# Hugenholtz–van Hove theorem

## Statement

In a homogeneous normal Fermi system at zero temperature, described by a self-consistent $\Phi$-derivable self-energy, the quasiparticle energy at the Fermi surface equals the derivative of the energy density with respect to the particle density.

Hartree atomic units are used, so lengths are in bohr and energies in hartree. The density $n$ of the spin-1/2 fermions defines the density parameter $r_s$ and the Fermi wave number $k_F$ by

$$n=\frac{3}{4\pi r_s^3}=\frac{k_F^3}{3\pi^2},\qquad k_F=\left(\frac{9\pi}{4}\right)^{1/3}\frac1{r_s}. \tag{1}$$

**Theorem.** Under the premises P1–P4 below,

$$\frac{k_F^2}{2}+\Sigma(k_F,\mu)=\mu=\frac{d(n\varepsilon)}{dn}=\varepsilon-\frac{r_s}{3}\frac{d\varepsilon}{dr_s}. \tag{2}$$

Here $\Sigma(k,z)$ is the self-energy at wave number $k$ and complex energy $z$, $\mu$ is the chemical potential that enters the Green's function, and $\varepsilon$ is the energy per particle calculated from that Green's function. The first equality says that the quasiparticle equation $z=k^2/2+\Sigma(k,z)$ has the solution $z=\mu$ on the sphere whose radius is fixed by the density. The second identifies this energy with the slope of the energy density, and the third expresses the slope through $r_s$.

**Corollary.** With the pressure $P=n^2\,d\varepsilon/dn$,

$$\mu=\varepsilon+\frac{P}{n}. \tag{3}$$

At zero pressure the quasiparticle energy at the Fermi surface therefore equals the energy per particle.

**Hartree–Fock jellium.** For the spin-unpolarised electron gas in the Hartree–Fock approximation,

$$\varepsilon=\frac{3k_F^2}{10}-\frac{3k_F}{4\pi},\qquad \mu=\frac{k_F^2}{2}-\frac{k_F}{\pi}. \tag{4}$$

## Conventions

The Green's function and the self-energy are taken on the line $z=\mu+i\omega$ with real $\omega$, and are written $G_{k\omega}$ and $\Sigma_{k\omega}=\Sigma(k,\mu+i\omega)$. Variations are taken at fixed $k$ and $\omega$. Dyson's equation reads

$$-\frac1{G_{k\omega}}=D_{k\omega}\equiv\frac{k^2}{2}+\Sigma_{k\omega}-\mu-i\omega. \tag{5}$$

The trace per unit volume includes the two spin states:

$$\operatorname{Tr}X=2\int\frac{d^3k}{(2\pi)^3}\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,e^{i\omega\eta}X_{k\omega},\qquad \eta\to0^+ .$$

The frequency integral is done first, and the limit $\eta\to0^+$ is understood in every frequency integral. For real $\xi\ne0$ the function $1/(i\omega-\xi)$ has its pole at $\omega=-i\xi$. The factor $e^{i\omega\eta}$ allows the contour to be closed in the upper half-plane, which contains the pole if $\xi<0$. With the unit step function $\theta$,

$$\int\frac{d\omega}{2\pi}\,\frac{e^{i\omega\eta}}{i\omega-\xi}=\theta(-\xi). \tag{6}$$

Logarithms are taken on the principal branch. In $\operatorname{Tr}\ln D$ the function $\ln(c-i\omega)$ with a constant $c>0$ is subtracted, so that the integrand decays at large $|\omega|$. The result does not depend on $c$, because its derivative with respect to $c$ contains the integral (6) at $\xi=c$, which is zero. Integrating (6) with respect to $\xi$, starting from $c$, gives

$$\int\frac{d\omega}{2\pi}\,e^{i\omega\eta}\left[\ln(\xi-i\omega)-\ln(c-i\omega)\right]=-\xi\,\theta(-\xi). \tag{7}$$

The density $n$, the kinetic energy density $t$ and the interaction energy density $u$ are

$$n=\operatorname{Tr}G,\qquad t=\operatorname{Tr}\!\left(\frac{k^2}{2}G\right),\qquad u=\frac12\operatorname{Tr}(\Sigma G). \tag{8}$$

The energy per particle is defined by the Galitskii–Migdal formula for a pair interaction, $n\varepsilon=t+u$.

## Premises

**P1. System.** The temperature is zero and the volume infinite. The particles have the dispersion $k^2/2$ and a static, spin-independent pair interaction $v(q)$ that does not depend on the density. The state considered is translation invariant, isotropic, spin-unpolarised and unpaired. For jellium, $v(q)=4\pi/q^2$ at $q\neq0$, and the $q=0$ component is cancelled by a uniform background whose density follows that of the electrons. Derivatives with respect to $n$ thus connect neutral states, and the mean electrostatic potential is the zero of single-particle energies.

**P2. Self-consistent $\Phi$-derivable self-energy.** There is a functional $\Phi[G;v]=\sum_m\Phi_m$, taken per unit volume, in which $\Phi_m$ is the sum of a chosen set of closed, connected, two-particle-irreducible diagrams with $m$ interaction lines. The self-energy is its functional derivative: for an arbitrary variation of $G$ at fixed $v$,

$$\delta\Phi=\operatorname{Tr}(\Sigma\,\delta G). \tag{9}$$

The function $G$ from which $\Sigma$ is built also solves (5).

**P3. Regularity.** The solutions form a family on which $G$, $\Sigma$ and $\mu$ are differentiable functions of $n$. The traces used below converge. Derivatives may be taken under the integrals and term by term in $\Phi$, with the variation of $G$ read as a distribution where the Fermi surface moves.

**P4. Normal Fermi surface.** For each $k$, $\Sigma_{k\omega}$ is bounded and continuous in $\omega$, and differentiable at $\omega\ne0$. It satisfies $\Sigma_{k,-\omega}=\Sigma_{k\omega}^*$, and $\operatorname{Im}\Sigma_{k\omega}\le0$ for $\omega>0$. Continuity then makes $\Sigma(k,\mu)$ real. The real function

$$\xi(k)=\frac{k^2}{2}+\Sigma(k,\mu)-\mu \tag{10}$$

is continuous, negative for $k$ below some $k_*$ and positive above it.

The equality of $k_*$ with the $k_F$ of (1) is not assumed; it is proved in Step 4.

## Proof

### Step 1. Three properties of the functional

A closed diagram with $m$ interaction lines has $2m$ vertices and $2m$ Green's-function lines. Frequency is conserved at each vertex, and in a connected diagram $2m-1$ of these conditions are independent. The $3m$ lines therefore carry $3m-(2m-1)=m+1$ independent frequencies.

**Coupling strength.** Replace $v$ by $\lambda v$. At fixed $G$, the term $\Phi_m$ is proportional to $\lambda^m$. It is also homogeneous of degree $2m$ in $G$, so (9) with $\delta G$ proportional to $G$ gives $\sum_m2m\,\Phi_m=\operatorname{Tr}(\Sigma G)$. Hence

$$\lambda\left.\frac{\partial\Phi}{\partial\lambda}\right|_G=\sum_m m\,\Phi_m=\frac12\operatorname{Tr}(\Sigma G)=u. \tag{11}$$

**Frequency shift.** Replace $G_{k\omega}$ by $G_{k,\omega+\nu}$ on every line, with real $\nu$. One Green's-function line enters and one leaves each vertex, so a common shift respects all conservation conditions. At zero temperature each frequency is integrated over the whole real axis, and the shift is removed by a change of variables. The convergence factors change by powers of $e^{-i\nu\eta}$, which tend to 1. Thus $\Phi$ is independent of $\nu$, and (9) with $\delta G=\nu\,\partial_\omega G$ gives

$$\operatorname{Tr}(\Sigma\,\partial_\omega G)=0. \tag{12}$$

**Change of energy scale.** For $s>0$ replace $v$ by $sv$ and $G$ by $G^{(s)}_{k\omega}=G_{k,\omega/s}/s$. In $\Phi_m$ the interaction lines give a factor $s^m$ and the Green's functions a factor $s^{-2m}$. The substitution $\omega=s\omega'$ in the frequency integrals gives $s^{m+1}$. The product is $s$ for every $m$, so

$$\Phi[G^{(s)};sv]=s\,\Phi[G;v],\qquad \Sigma^{(s)}_{k\omega}=s\,\Sigma_{k,\omega/s}. \tag{13}$$

The second relation follows by varying the first. By (9), $\operatorname{Tr}(\Sigma^{(s)}\delta G^{(s)})=s\operatorname{Tr}(\Sigma\,\delta G)$. After the substitution $\omega=s\omega'$ the left side is the trace of $\Sigma^{(s)}_{k,s\omega'}\,\delta G_{k\omega'}$, and $\delta G$ is arbitrary.

### Step 2. Variation of the grand potential

Introduce two auxiliary parameters by replacing $k^2/2$ in (5) by $ak^2/2$, and $v$ by $\lambda v$. The physical system has $a=\lambda=1$, and the definitions (8) are kept unchanged. The grand potential per unit volume is defined by the Luttinger–Ward expression

$$\Omega=-\operatorname{Tr}\ln D-\operatorname{Tr}(\Sigma G)+\Phi. \tag{14}$$

**Lemma 1.** Along a differentiable family of self-consistent solutions,

$$d\Omega=-n\,d\mu+t\,da+u\,\frac{d\lambda}{\lambda}. \tag{15}$$

*Proof.* The change of $D$ is $dD=(k^2/2)\,da+d\Sigma-d\mu$, and $1/D=-G$ by Dyson's equation. The first term of (14) therefore changes by

$$-d\operatorname{Tr}\ln D=\operatorname{Tr}(G\,dD)=t\,da+\operatorname{Tr}(G\,d\Sigma)-n\,d\mu .$$

By the product rule the second term changes by

$$-d\operatorname{Tr}(\Sigma G)=-\operatorname{Tr}(G\,d\Sigma)-\operatorname{Tr}(\Sigma\,dG).$$

The diagrams of $\Phi$ contain neither $\mu$ nor $a$ explicitly. By (9) and (11) the third term changes by

$$d\Phi=\operatorname{Tr}(\Sigma\,dG)+u\,\frac{d\lambda}{\lambda}.$$

In the sum the terms with $d\Sigma$ cancel, and so do the terms with $dG$. What remains is (15). ∎

The first cancellation uses Dyson's equation and the second uses (9). Both refer to the same $G$ because of the self-consistency required in P2.

### Step 3. The energy density

**Lemma 2.** The Galitskii–Migdal energy density is the Legendre transform of the grand potential:

$$n\varepsilon=t+u=\Omega+\mu n. \tag{16}$$

*Proof.* Start from a solution with $a=\lambda=1$ and chemical potential $\mu$. Consider the system with $a=\lambda=s$ and chemical potential $s\mu$. By (13), the trial function $G^{(s)}$ produces the self-energy $s\Sigma_{k,\omega/s}$, so that

$$D^{(s)}_{k\omega}=s\frac{k^2}{2}+s\,\Sigma_{k,\omega/s}-s\mu-i\omega=s\,D_{k,\omega/s}=-\frac1{G^{(s)}_{k\omega}}.$$

Thus $G^{(s)}$ is a self-consistent solution of the scaled system, and these solutions form a family with parameter $s$.

Each term of (14) is proportional to $s$ on this family. For $\Phi$ this is (13). In $\operatorname{Tr}(\Sigma G)$ the factors $s$ and $1/s$ cancel, and the frequency measure supplies a factor $s$. In the logarithmic term the substitution $\omega=s\omega'$ turns the integrand into

$$\ln(sD_{k\omega'})-\ln(c-is\omega')=\ln D_{k\omega'}-\ln(c/s-i\omega').$$

The trace does not depend on the subtraction constant, and the measure again supplies a factor $s$. Hence $\Omega^{(s)}=s\Omega$.

Now apply Lemma 1 at $s=1$, where $da=d\lambda=ds$ and the chemical potential changes by $\mu\,ds$. The left side of (15) is $\Omega\,ds$, and the right side is $(-\mu n+t+u)\,ds$. Equating them gives (16). ∎

### Step 4. The volume of the Fermi sphere

**Lemma 3 (Luttinger's theorem).** The density is the volume of the region in which $\xi(k)$ is negative, counted with two spin states:

$$n=2\int\frac{d^3k}{(2\pi)^3}\,\theta\big(-\xi(k)\big)=\frac{k_*^3}{3\pi^2}. \tag{17}$$

*Proof.* Set $a=\lambda=1$ and fix $k\ne k_*$; the excluded sphere has zero volume. By P4,

$$\operatorname{Im}D_{k\omega}\le-\omega<0\quad(\omega>0),\qquad \operatorname{Im}D_{k\omega}\ge|\omega|>0\quad(\omega<0),$$

and $D_{k0}=\xi(k)\neq0$. So $D$ has no zero at real $\omega$, and $G$ is continuous in $\omega$. The principal logarithm of $D$ is differentiable on each of the half-lines $\omega>0$ and $\omega<0$.

Differentiating (5) gives $\partial_\omega\ln D=G\,(i-\partial_\omega\Sigma)$. Solved for the Green's function, this is

$$G=-i\,\partial_\omega\ln D-i\,G\,\partial_\omega\Sigma\qquad(\omega\ne0). \tag{18}$$

The density is the trace of (18), and the two terms are evaluated separately.

*The second term.* Integrate by parts in $\omega$. The product $\Sigma G$ is continuous at $\omega=0$ and vanishes at infinity, since $\Sigma$ is bounded, so there is no boundary term. Differentiating the convergence factor produces $\eta$ times the finite quantity $\operatorname{Tr}(\Sigma G)$, which vanishes in the limit. With (12),

$$\operatorname{Tr}(G\,\partial_\omega\Sigma)=-\operatorname{Tr}(\Sigma\,\partial_\omega G)=0. \tag{19}$$

*The first term.* Put $L(\omega)=\ln D_{k\omega}-\ln(c-i\omega)$. The subtracted function contributes $-i\,\partial_\omega\ln(c-i\omega)=1/(i\omega-c)$, whose integral is zero by (6). Hence $\ln D$ may be replaced by $L$.

Because $\Sigma$ is bounded, $L$ vanishes as $\omega\to\pm\infty$. Integrate by parts on each half-line. The derivative of the convergence factor gives $\eta$ times the frequency integral of $L$, which is finite by P3, so this contribution again vanishes. The boundary values at $\omega=0$ remain:

$$\int\frac{d\omega}{2\pi}\,e^{i\omega\eta}\,(-i\,\partial_\omega L)=\frac{L(0^-)-L(0^+)}{2\pi i}. \tag{20}$$

If $\xi(k)>0$, then $D$ passes through the positive real axis at $\omega=0$. The logarithm is continuous there, and (20) is zero.

If $\xi(k)<0$, then $D$ reaches the negative real axis from above as $\omega\to0^-$ and from below as $\omega\to0^+$. Therefore $\ln D\to\ln|\xi|+i\pi$ in the first case and $\ln D\to\ln|\xi|-i\pi$ in the second, and (20) equals 1.

The integral (20) is thus $\theta(-\xi(k))$. By P4 this step function selects the sphere $k<k_*$, and the momentum integral gives (17). ∎

### Step 5. The theorem

Comparison of (17) with (1) shows that $k_*=k_F$. The continuous function $\xi(k)$ changes sign at $k_*$, so $\xi(k_F)=0$. By (10),

$$\frac{k_F^2}{2}+\Sigma(k_F,\mu)=\mu,$$

which is the first equality of (2).

Next follow the family of P3, on which $a=\lambda=1$ while $n$ varies. Lemma 1 reduces to $d\Omega/dn=-n\,d\mu/dn$. Differentiating (16) then gives

$$\frac{d(n\varepsilon)}{dn}=\frac{d\Omega}{dn}+n\frac{d\mu}{dn}+\mu=\mu,$$

which is the second equality. No sign of $d\mu/dn$ and no minimum property of the energy has been used, so the result holds on each family of solutions that satisfies P1–P4.

Finally, (1) gives $r_s\propto n^{-1/3}$ and $k_F\propto n^{1/3}$, so that

$$n\frac{d}{dn}=-\frac{r_s}{3}\frac{d}{dr_s}=\frac{k_F}{3}\frac{d}{dk_F}. \tag{21}$$

Inserting this in $d(n\varepsilon)/dn=\varepsilon+n\,d\varepsilon/dn$ gives the third equality. ∎

## Consequences

**Pressure.** For $N$ particles in a volume $V$ the energy is $N\varepsilon$, with $n=N/V$. The pressure is $P=-\partial(N\varepsilon)/\partial V=n^2\,d\varepsilon/dn$ at fixed $N$; in jellium the background is compressed with the electrons. The theorem gives $\mu=\varepsilon+n\,d\varepsilon/dn=\varepsilon+P/n$, which proves (3). Together with (16) it also gives $P=-\Omega$.

**Self-energy at the Fermi surface.** The free gas has the kinetic energy density

$$t_0=\frac1{\pi^2}\int_0^{k_F}\frac{k^4}{2}\,dk=\frac{k_F^5}{10\pi^2}=\frac{3k_F^2}{10}\,n, \tag{22}$$

and (21) gives $dt_0/dn=k_F^2/2$. Define the exchange-correlation energy per particle of jellium by $\varepsilon_{xc}=\varepsilon-3k_F^2/10$. Subtracting the free part from (2) leaves

$$\Sigma(k_F,\mu)=\frac{d(n\varepsilon_{xc})}{dn}=\varepsilon_{xc}-\frac{r_s}{3}\frac{d\varepsilon_{xc}}{dr_s}. \tag{23}$$

The density dependence of the energy thus fixes the self-energy at the Fermi surface.

**A density-dependent interaction.** Relax P1 by letting the interaction be $\lambda(n)v$, with $\Sigma$ still defined by (9) at fixed $\lambda$. Lemmas 2 and 3 concern one density at a time and remain valid. The last term of (15) now contributes along the family, and

$$\frac{d(n\varepsilon)}{dn}=\frac{k_F^2}{2}+\Sigma(k_F,\mu)+u\,\frac{d\ln\lambda}{dn}. \tag{24}$$

The slope of the energy density then differs from the quasiparticle energy by the rearrangement term $u\,d\ln\lambda/dn$.

## Two functionals for jellium

### Hartree–Fock

The Hartree diagram vanishes by P1. Let $n_k$ be the frequency integral of $e^{i\omega\eta}G_{k\omega}/2\pi$, the occupation of a state of given spin. The exchange diagram has a symmetry factor 1/2 and a spin sum 2, so

$$\Phi_x=-\int\frac{d^3k}{(2\pi)^3}\int\frac{d^3p}{(2\pi)^3}\,v(|\mathbf k-\mathbf p|)\,n_k n_p .$$

Its variation has two equal terms, and their factor 2 matches the spin factor of the trace in (9). Therefore

$$\Sigma_x(k)=-\int\frac{d^3p}{(2\pi)^3}\,\frac{4\pi}{|\mathbf k-\mathbf p|^2}\,n_p . \tag{25}$$

This self-energy is real and independent of frequency. Then $G=1/(i\omega-\xi(k))$, and (6) gives $n_k=\theta(-\xi(k))$.

**Self-energy.** Take the trial occupation $n_p=\theta(k_F-p)$. The integral of $1/|\mathbf k-\mathbf p|^2$ over the cosine of the angle between the two vectors is $(kp)^{-1}\ln|(k+p)/(k-p)|$. With $x=k/k_F$ and $y=p/k_F$,

$$\Sigma_x=-\frac{k_F}{\pi x}\int_0^1 y\ln\left|\frac{x+y}{x-y}\right|dy .$$

The integrand has the continuous antiderivative $\tfrac12(y^2-x^2)\ln|(x+y)/(x-y)|+xy$, which yields

$$\Sigma_x(k)=-\frac{k_F}{\pi}f(x),\qquad f(x)=1+\frac{1-x^2}{2x}\ln\left|\frac{1+x}{1-x}\right| . \tag{26}$$

The limiting values are $f(0)=2$ and $f(1)=1$.

**Self-consistency.** Put $w=2x/(1+x^2)$, so that $\ln|(1+x)/(1-x)|=\operatorname{artanh}w$. Differentiation gives

$$f'(x)=\frac{1+x^2}{2x^2}\,\left(w-\operatorname{artanh}w\right).$$

For positive $x\neq1$ one has $0<w<1$ and $\operatorname{artanh}w>w$, so the continuous function $f$ decreases. Hence $k^2/2+\Sigma_x(k)$ increases strictly with $k$, and $\xi(k)$ has a single change of sign, as P4 requires. The trial occupation is reproduced when that change occurs at $k_F$, that is, for

$$\mu=\frac{k_F^2}{2}+\Sigma_x(k_F)=\frac{k_F^2}{2}-\frac{k_F}{\pi}. \tag{27}$$

**Energy.** The occupation is that of the free gas, so $t=t_0$. By (8) and (26),

$$u=\frac1{2\pi^2}\int_0^{k_F}k^2\,\Sigma_x(k)\,dk=-\frac{k_F^4}{2\pi^3}\int_0^1x^2f(x)\,dx .$$

Integrate the logarithmic part by parts, using $-(1-x^2)^2/4$ as the antiderivative of $x(1-x^2)$ and $2/(1-x^2)$ as the derivative of the logarithm. The boundary terms vanish, and

$$\int_0^1x^2f\,dx=\frac13+\frac14\int_0^1(1-x^2)\,dx=\frac12 .$$

Thus $u=-k_F^4/4\pi^3=-(3k_F/4\pi)\,n$. Adding (22) and dividing by $n$ gives the energy per particle in (4).

**The two sides of the theorem.** By (21) and (4),

$$-\frac{r_s}{3}\frac{d\varepsilon}{dr_s}=\frac{k_F}{3}\frac{d\varepsilon}{dk_F}=\frac{k_F^2}{5}-\frac{k_F}{4\pi}=\frac Pn . \tag{28}$$

Adding $\varepsilon$ gives $(3/10+1/5)k_F^2-(3/4+1/4)k_F/\pi=k_F^2/2-k_F/\pi$. This is the value (27), which was obtained from the self-energy without differentiating the energy.

The grand potential can be evaluated directly as well. By (7), $-\operatorname{Tr}\ln D$ is the sum of $\xi(k)$ over the occupied states, which is $t+2u-\mu n$. With $\operatorname{Tr}(\Sigma G)=2u$ and $\Phi_x=u$, expression (14) becomes $\Omega=t+u-\mu n$, in agreement with Lemma 2.

The pressure (28) vanishes at $k_F=5/4\pi$, where

$$r_s=r_{s0}=\frac{4\pi}{5}\left(\frac{9\pi}{4}\right)^{1/3},\qquad \mu=\varepsilon=-\frac{15}{32\pi^2}. \tag{29}$$

### Self-consistent GW

Write $K=(\mathbf k,\omega)$ and $Q=(\mathbf q,\nu)$, and let $\int_K$ denote $\int d^3k\,d\omega/(2\pi)^4$. Define the polarisation and the screened interaction by

$$\chi(Q)=2\int_K G_KG_{K+Q},\qquad W(Q)=\frac{v(q)}{1-v(q)\chi(Q)} .$$

The exchange diagram and the sum of the ring diagrams form the functional

$$\Phi_{GW}=\Phi_x+\frac12\int_Q\left[\ln(1-v\chi)+v\chi\right]. \tag{30}$$

The variation of the second term is $-\tfrac12\int_Q(W-v)\,\delta\chi$. Since $\chi(-Q)=\chi(Q)$, the two terms of $\delta\chi$ contribute equally, and comparison with (9) gives

$$\Sigma_K=\Sigma_x(k)-\int_Q\left[W(Q)-v(q)\right]G_{K+Q},$$

which is the GW self-energy, with $\Sigma_x$ given by (25) for the occupations of this $G$.

The three properties of Step 1 follow for the ring term from its closed form. It depends on $v$ and $G$ through the product $v\chi$, which is linear in $v$ and quadratic in $G$; this gives (11). A common frequency shift leaves $\chi$ unchanged; this gives (12). Under the change of scale, $v\chi$ at frequency $\nu$ takes its former value at $\nu/s$, and the integral over $\nu$ supplies a factor $s$; this gives (13). A self-consistent GW solution that satisfies P3 and P4 therefore obeys (2).

## Numerical illustration

Take jellium at the given density parameter $r_s$ = 5.62, adopted here as a model of caesium. The numbers below belong to the spin-unpolarised Hartree–Fock solution of this model, and not to the metal.

Equation (1) gives $k_F$ = 0.3415 bohr$^{-1}$ and a density of 9.08 × 10²¹ cm$^{-3}$. The first three rows of the table evaluate the left side of (2) from the self-energy (26). The remaining rows evaluate the right side from (4) and (28).

| Quantity | Formula | hartree | eV |
|---|---|---|---|
| Kinetic energy at $k_F$ | $k_F^2/2$ | 0.05831 | 1.587 |
| Self-energy at $k_F$ | $-k_F/\pi$ | -0.10870 | -2.958 |
| **Quasiparticle energy** | $k_F^2/2+\Sigma_x(k_F)$ | -0.05039 | -1.371 |
| Kinetic energy per particle | $3k_F^2/10$ | 0.03498 | 0.952 |
| Exchange energy per particle | $-3k_F/(4\pi)$ | -0.08152 | -2.218 |
| Energy per particle | $\varepsilon$ | -0.04654 | -1.266 |
| Pressure term | $-(r_s/3)\,d\varepsilon/dr_s$ | -0.00385 | -0.105 |
| **Slope of the energy density** | $\varepsilon-(r_s/3)\,d\varepsilon/dr_s$ | -0.05039 | -1.371 |

The two bold rows agree, as (2) requires. The self-energy at $k_F$ is 4/3 of the exchange energy per particle, which is (23) for an energy proportional to $1/r_s$.

By (29) the pressure vanishes at $r_{s0}$ = 4.82, where $\mu$ and $\varepsilon$ both equal −1.292 eV. The given $r_s$ is larger than $r_{s0}$, and the pressure of the model is negative, $P$ = −0.152 GPa. In accordance with (3), the quasiparticle energy at the Fermi surface, −1.371 eV, lies below the energy per particle by $|P|/n$ = 0.105 eV.

How does the quasiparticle energy compare with the energy per particle at other densities? The figure shows $\mu$ from (27) and $\varepsilon$ from (4) against $r_s$ for spin-unpolarised Hartree–Fock jellium; by (3) their difference is $P/n$, so the curves cross exactly at the minimum of $\varepsilon$, at $r_{s0}$ = 4.82. At smaller $r_s$ the pressure is positive and $\mu$ lies above $\varepsilon$, while at larger $r_s$, including the caesium model at $r_s$ = 5.62, it lies below.

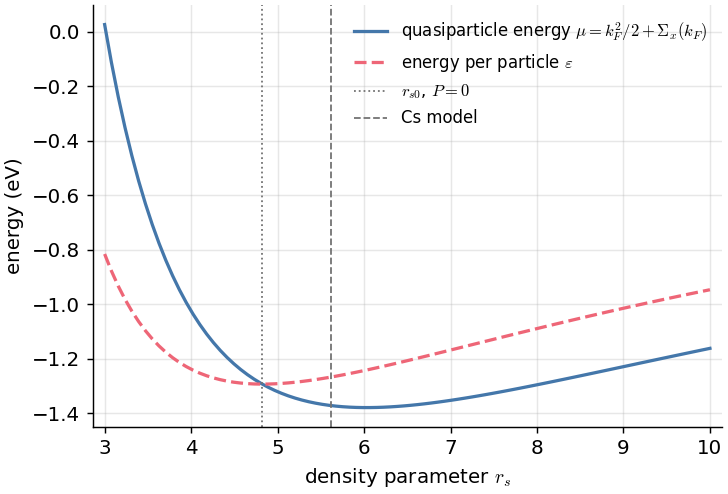

